Motz–Wise wall velocity: SiH₃ radicals on amorphous silicon

Result

Let a dilute species of molecular mass m diffuse at temperature T to a flat wall, where each arriving molecule reacts with probability s and otherwise returns to the gas. Let its velocity distribution be a Maxwellian with a first-order distortion that carries the diffusion flux, and let the wall balance be imposed on the total arriving and departing fluxes. The continuum boundary condition at the wall is then

J = −D dn/dx = k_s n_w,   k_s = [s/(1 − s/2)] v/4,   v = √(8k_B T/(πm)).   (1)

The coordinate x points from the gas toward the wall, so the net flux J is positive for deposition. D is the diffusion coefficient, n the number density, n_w the value of the continuum density profile at the wall, v the mean thermal speed and k_B the Boltzmann constant.

The uncorrected wall velocity, k₀ = s v/4, counts arrivals as though they came from an undistorted Maxwellian of density n_w. The Motz–Wise factor k_s/k₀ = 1/(1 − s/2) tends to 1 as s → 0 and equals 2 at s = 1.

Problem

SiH₃ radicals of mass m = 31.11 amu diffuse through a carrier gas at T = 520 K to a growing film of amorphous silicon at the same temperature. A source holds the radical density at n₀ = 10¹⁸ m⁻³ in the plane x = 0. The film surface lies at x = L, with L = 10 mm.

Three parameters of the model are assumed: the reactive sticking probability s = 0.3, the diffusion coefficient of the radicals D = 0.15 m²/s, and the density of silicon atoms in the film N = 5 × 10²⁸ m⁻³. The numerical results are those of this model. Within a unit, the letter s denotes the second.

The premises are as follows.

P1. The problem is steady, one-dimensional and isothermal. The radicals are a trace species in a carrier gas at rest, and they are neither created nor destroyed between the source plane and the film.

P2. Collisions with the carrier gas relax the radical velocities toward the Maxwellian at a rate ν that is independent of velocity.

P3. Throughout the layer, up to the wall, the distribution is the Maxwellian multiplied by a linear function of the velocity component normal to the wall. The wall condition is imposed on the fluxes integrated over velocity.

P4. The wall is flat and is treated as stationary. An arriving radical reacts with probability s, whatever its velocity, and otherwise returns to the gas. Each radical that reacts adds one silicon atom to the film.

(a) Derive equation (1), and evaluate v, k₀ and k_s.

(b) Find the density at the wall, the net flux, the arriving and departing fluxes, and the growth rate.

(c) Find by how much the correction changes the growth rate and the wall density, and how the change in growth rate depends on s.

(d) The straight density profile, continued through the wall, reaches zero at a distance ℓ behind it. Two other surfaces, in the same gas at the same temperature, give the made-up readings ℓ₁ = 3 mm and ℓ₂ = 0.8 mm. Find their sticking probabilities with and without the correction.

Answers

(a) v = 595 m/s, k₀ = 44.6 m/s and k_s = 52.5 m/s.

(b) The wall density is 2.22 × 10¹⁷ m⁻³ and the net flux is 1.17 × 10¹⁹ m⁻² s⁻¹. The arriving flux is 3.89 × 10¹⁹ m⁻² s⁻¹ and the departing flux is 2.72 × 10¹⁹ m⁻² s⁻¹. The film grows at 0.233 nm/s.

(c) The correction raises the wall velocity by 17.6 % and the growth rate by 3.92 %, and it lowers the wall density by 11.7 %. The gain in growth rate increases with s and reaches 4.80 % at s = 1.

(d) The corrected probabilities are 0.288 and 0.773. The uncorrected formula gives 0.336 and 1.26.

Solution

Step 1. The Maxwellian and its moments

Let c be the x component of the velocity of a radical, so that radicals with c > 0 move toward the wall. Let f(x, c) dc be the number per unit volume with this component between c and c + dc. The density and the net flux are

n = ∫ f dc,   J = ∫ c f dc,

with both integrals taken over all c. The normalised Maxwellian for one component is

φ(c) = exp(−c²/(2σ²))/(σ√(2π)),   σ² = k_B T/m.

It is even in c, its integral is 1, and its second moment is σ². The mean speed of the three-dimensional Maxwellian is v = σ√(8/π), which is the expression in (1). Over the half range c > 0 the Gaussian integrals are

∫₀^∞ φ dc = 1/2,   ∫₀^∞ c φ dc = σ/√(2π) = v/4,   ∫₀^∞ c² φ dc = σ²/2.   (2)

An undistorted Maxwellian nφ therefore sends the flux n v/4 across a plane in each direction, and its net flux is zero. A wall that consumes radicals requires a net flux, so the distribution in front of it must contain a part that is odd in c.

Step 2. The distribution that carries a flux

By P1 and P2 the kinetic equation is

c ∂f/∂x = ν(nφ − f).   (3)

Integration over c makes the right side vanish and leaves dJ/dx = 0. The net flux is the same at every x.

By P3 the distribution has the form f = φ(c)[n(x) + a(x)c]. Its density is n, because cφ integrates to zero, and its flux is J = aσ². The coefficient a is thus the constant J/σ², and

f = φ(c)[n(x) + cJ/σ²].   (4)

Substitution of (4) into (3) gives cφ dn/dx on the left and −νcφJ/σ² on the right. The two sides agree for every c if

J = −D dn/dx,   D = σ²/ν.   (5)

This is Fick's law. Since J is constant, the density profile is a straight line.

Step 3. The one-way fluxes

The flux arriving at the wall is the integral of cf over c > 0. The departing flux is the integral of −cf over c < 0. With (2) and (4), evaluated at x = L,

Γ_in = n_w v/4 + J/2,   Γ_out = n_w v/4 − J/2.   (6)

The difference of the two is J. Half of the net flux appears as an excess of arrivals over the Maxwellian value, and the other half as a deficit of departures. Their sum does not contain the distortion:

Γ_in + Γ_out = n_w v/2.   (7)

Step 4. The wall balance

By P4, Γ_out = (1 − s)Γ_in. Equation (7) becomes (2 − s)Γ_in = n_w v/2, so that

Γ_in = (n_w v/4)/(1 − s/2).   (8)

The net flux is the reacting part of the arrivals:

J = sΓ_in = [s/(1 − s/2)] (v/4) n_w.

Together with (5), this proves (1). Dropping the term J/2 from Γ_in in (6) gives J = s n_w v/4 instead, which is the uncorrected condition. At s = 1 the two wall velocities are k_s = v/2 and k₀ = v/4.

At the wall, (4) reads f = n_w φ(c)[1 + k_s c/σ²]. The bracket changes sign at c = −σ²/k_s, which is c = −7.10 σ for s = 0.3 and c = −σ√(π/2) for s = 1. The condition Γ_out = 0 at s = 1 is thus met by cancellation between positive and negative parts of f, as the integrated condition in P3 permits.

The same wall velocity follows if the linear form at the wall is replaced by two half-Maxwellians, which are nowhere negative. Take f = n_in φ for c > 0 and f = (1 − s)n_in φ for c < 0. By (2), the density is n_w = n_in(1 − s/2) and the net flux is J = s n_in v/4. Their ratio J/n_w is again k_s. In this form the factor 2 at s = 1 arises because the departing half of velocity space is empty: the density is n_in/2, while the arriving flux is n_in v/4.

Step 5. Numbers for part (a)

The thermal energy is k_B T = 7.18 × 10⁻²¹ J and the mass is m = 5.166 × 10⁻²⁶ kg. Hence

σ = √(k_B T/m) = 373 m/s,

v = σ√(8/π) = 595 m/s,

k₀ = s v/4 = 0.3 × 148.7 m/s = 44.6 m/s,

k_s = k₀/(1 − s/2) = (44.6 m/s)/0.850 = 52.5 m/s.

The Motz–Wise factor is 1.176. By (5), the assumed diffusion coefficient corresponds to a collision rate ν = σ²/D = 9.27 × 10⁵ s⁻¹. The free path, defined as λ = v/ν, is 0.642 mm, and the layer is 15.6 free paths thick.

Step 6. The diffusion layer, part (b)

Integration of (5) from the source plane gives n(x) = n₀ − Jx/D, so n₀ − n_w = JL/D. The boundary condition gives n_w = J/k_s. Adding the two relations eliminates n_w:

J = n₀/(L/D + 1/k_s),   n_w = n₀/(1 + Da),   Da = k_s L/D.   (9)

The flux is set by a gas resistance L/D and a surface resistance 1/k_s in series. The Damköhler number Da is their ratio. With the data,

L/D = (10 mm)/(0.15 m²/s) = 0.0667 s/m,

1/k_s = 0.0191 s/m,

Da = 3.50.

The gas resistance is the larger of the two. Equation (9) gives

J = (10¹⁸ m⁻³)/(0.0857 s/m) = 1.17 × 10¹⁹ m⁻² s⁻¹,

n_w = (10¹⁸ m⁻³)/4.50 = 2.22 × 10¹⁷ m⁻³.

The two terms in (6) are n_w v/4 = 3.31 × 10¹⁹ m⁻² s⁻¹ and J/2 = 5.83 × 10¹⁸ m⁻² s⁻¹. Their sum and difference are

Γ_in = 3.89 × 10¹⁹ m⁻² s⁻¹,   Γ_out = 2.72 × 10¹⁹ m⁻² s⁻¹.

The ratio Γ_out/Γ_in = 0.700 equals 1 − s, as P4 requires. Each reacting radical adds the volume 1/N to the film, so the growth rate is

G = J/N = (1.17 × 10¹⁹ m⁻² s⁻¹)/(5 × 10²⁸ m⁻³) = 0.233 nm/s.

Step 7. The effect of the correction, part (c)

The reciprocal of the wall velocity in (1) is

1/k_s = 4/(s v) − 2/v = 1/k₀ − 2/v.   (10)

The correction therefore removes a fixed amount 2/v = 0.00336 s/m from the surface resistance, whatever the value of s.

Let J₀ be the flux obtained from (9) with k₀ in place of k_s. The ratio J/J₀ is the inverse ratio of the total resistances. With (10) and 2k_s/v = s/(2 − s),

J/J₀ − 1 = (2/v)/(L/D + 1/k_s) = [s/(2 − s)]/(1 + Da).   (11)

The factor s/(2 − s) equals k_s/k₀ − 1. The relative gain in flux, and hence in growth rate, is the relative gain in wall velocity divided by 1 + Da. Here it is (17.6 %)/4.50 = 3.92 %.

The uncorrected calculation gives J₀ = 1.12 × 10¹⁹ m⁻² s⁻¹, a growth rate of 0.225 nm/s and a wall density J₀/k₀ = 2.52 × 10¹⁷ m⁻³. The corrected wall density is lower than this by 11.7 %.

By (10), the surface resistance falls as s rises, so the gain (11) increases with s. Its largest value, at s = 1, is 1/(1 + vL/(2D)) = 4.80 %. The table follows from (1), (9) and (11) for several assumed values of s, with the other data unchanged.

s | k_s/k₀ | k_s (m/s) | Da | G (nm/s) | J/J₀ − 1 (%)
0.01 | 1.005 | 1.49 | 0.0996 | 0.0272 | 0.457
0.1 | 1.053 | 15.7 | 1.04 | 0.153 | 2.58
0.3 | 1.176 | 52.5 | 3.50 | 0.233 | 3.92
0.6 | 1.429 | 127 | 8.50 | 0.268 | 4.51
1 | 2 | 297 | 19.8 | 0.286 | 4.80

Step 8. Sticking probability from a profile, part (d)

The profile has the value n_w at the wall and the slope −J/D. Its continuation reaches zero at the distance

ℓ = D n_w/J = D/k_s = (4D/v)(1/s − 1/2)   (12)

behind the wall. For the film of parts (a) to (c), ℓ = 2.86 mm. Solving (12) for s gives

s = s_app/(1 + s_app/2),   s_app = 4D/(vℓ),   (13)

where s_app is the apparent probability obtained by equating D/ℓ to the uncorrected velocity k₀. The length 4D/v is 1.009 mm.

For the first reading, s_app = (1.009 mm)/(3 mm) = 0.336, and (13) gives s = 0.288.

For the second reading, s_app = (1.009 mm)/(0.8 mm) = 1.26. This exceeds 1 and cannot be a probability, whereas (13) gives the admissible value s = 0.773.

Under P1 to P4, the range 0 < s ≤ 1 corresponds to 0 < s_app ≤ 2. The shortest extrapolation length compatible with these premises is that of a wall with s = 1, namely ℓ = 2D/v = 0.504 mm.

The plot below shows the extrapolation length (12) and its uncorrected value D/k₀ against s, on a logarithmic scale of length, for D = 0.15 m²/s and T = 520 K. The correction shortens ℓ by the same amount 2D/v at every s, so its relative effect is largest at high sticking probability. The reading ℓ₁ meets both curves, but ℓ₂ meets only the corrected one, because the uncorrected length falls no lower than 1.009 mm, its value at s = 1.

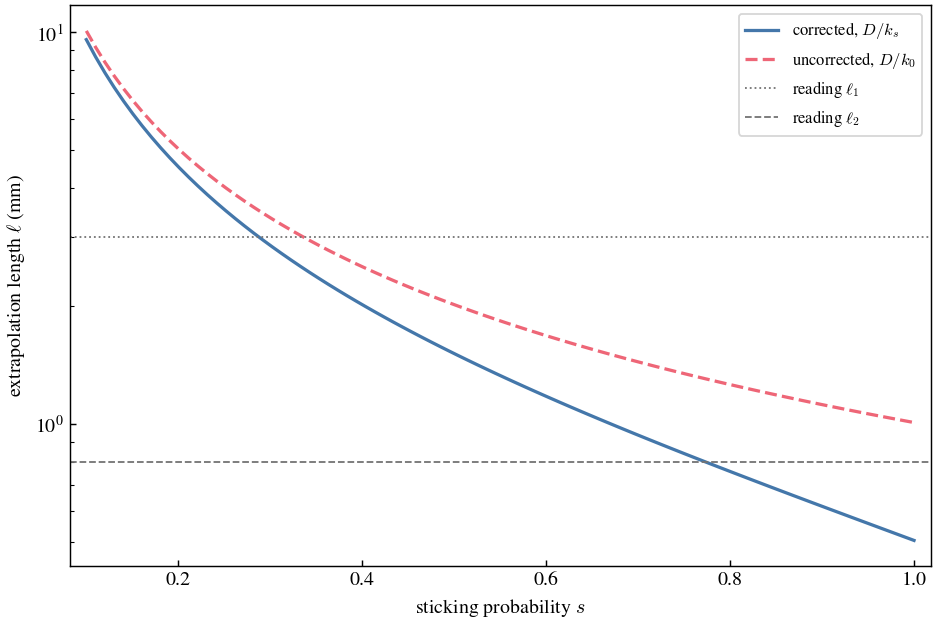

